In a Metropolis simulation of magnetism, a spin is an arrow of length 1. Each step proposes a turn by a fixed angle in a random direction. A turn that lowers the energy is always accepted. One that raises it by $\Delta E$ is accepted with probability $e^{-\Delta E/k_BT}$; otherwise the spin stays put. Which size of turn moves the spin furthest per step?

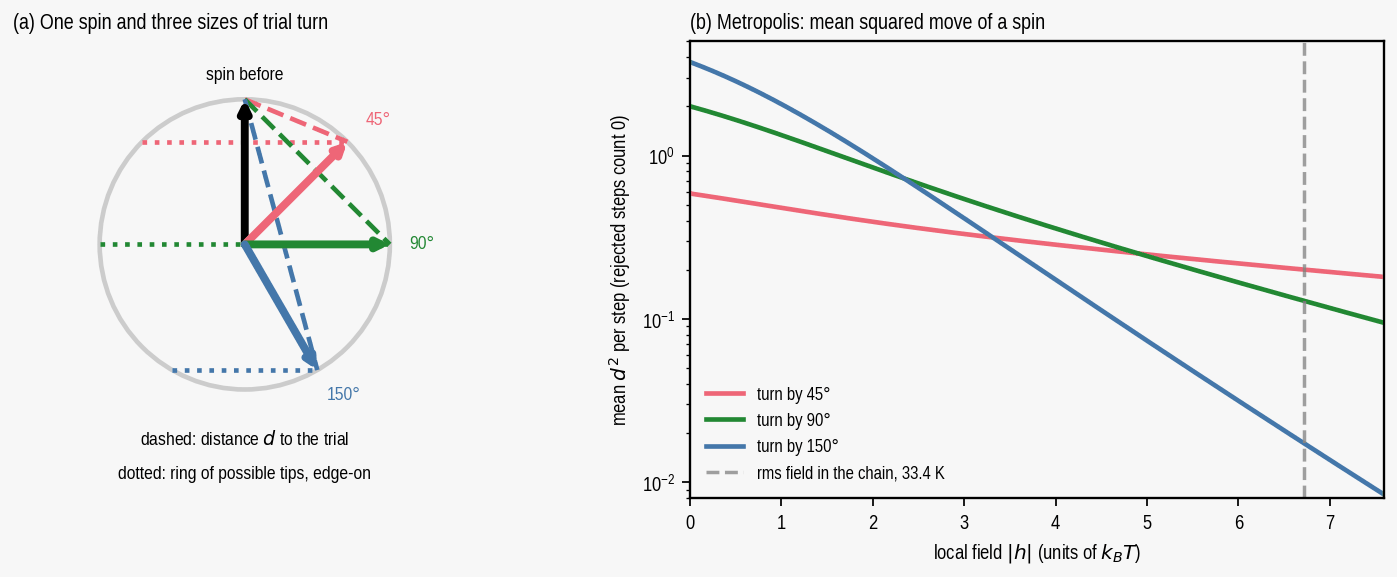

The dashed lines in (a) show what a large turn offers: a longer distance $d$ between the old tip and the new one. In (b), $d^2$ is averaged over all steps, for a spin in thermal equilibrium with a local field $h$ that pulls it into line. At $h=0$ no direction costs energy, so every trial is accepted and each curve starts at its full $d^2$: about 0.6, 2 and 3.7.

Dividing a curve's height by its starting value therefore gives the fraction of trials accepted. Try it at $|h|=3$. For 45° the fraction is about $0.33/0.59\approx 0.56$; for 90° it is about $0.54/2\approx 0.27$. The 90° turn is refused far more often, yet its curve is the higher one. Its $d^2$ is 3.4 times as large, which more than pays for an acceptance only half as great.

Follow the uppermost curve from left to right and its colour changes twice. In each of the three ranges, a different turn moves the spin furthest. The stronger the field, the more closely the spin keeps to it, and the more often a large turn leads steeply uphill in energy. Distance is not variety, though: at $h=0$ a 180° turn would go furthest, yet only flip the spin between two points.

The grey line marks the root-mean-square field that neighbours exert on a spin in a model chain of large moments at 33.4 K. There the 150° turn succeeds in only about $0.017/3.7\approx 0.005$ of trials, one in two hundred. Read upwards along the line to find which turn moves the spin furthest in this typical field, and by what factor its mean $d^2$ beats the runner-up's.

Cost: the calculation behind this took 0.21 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
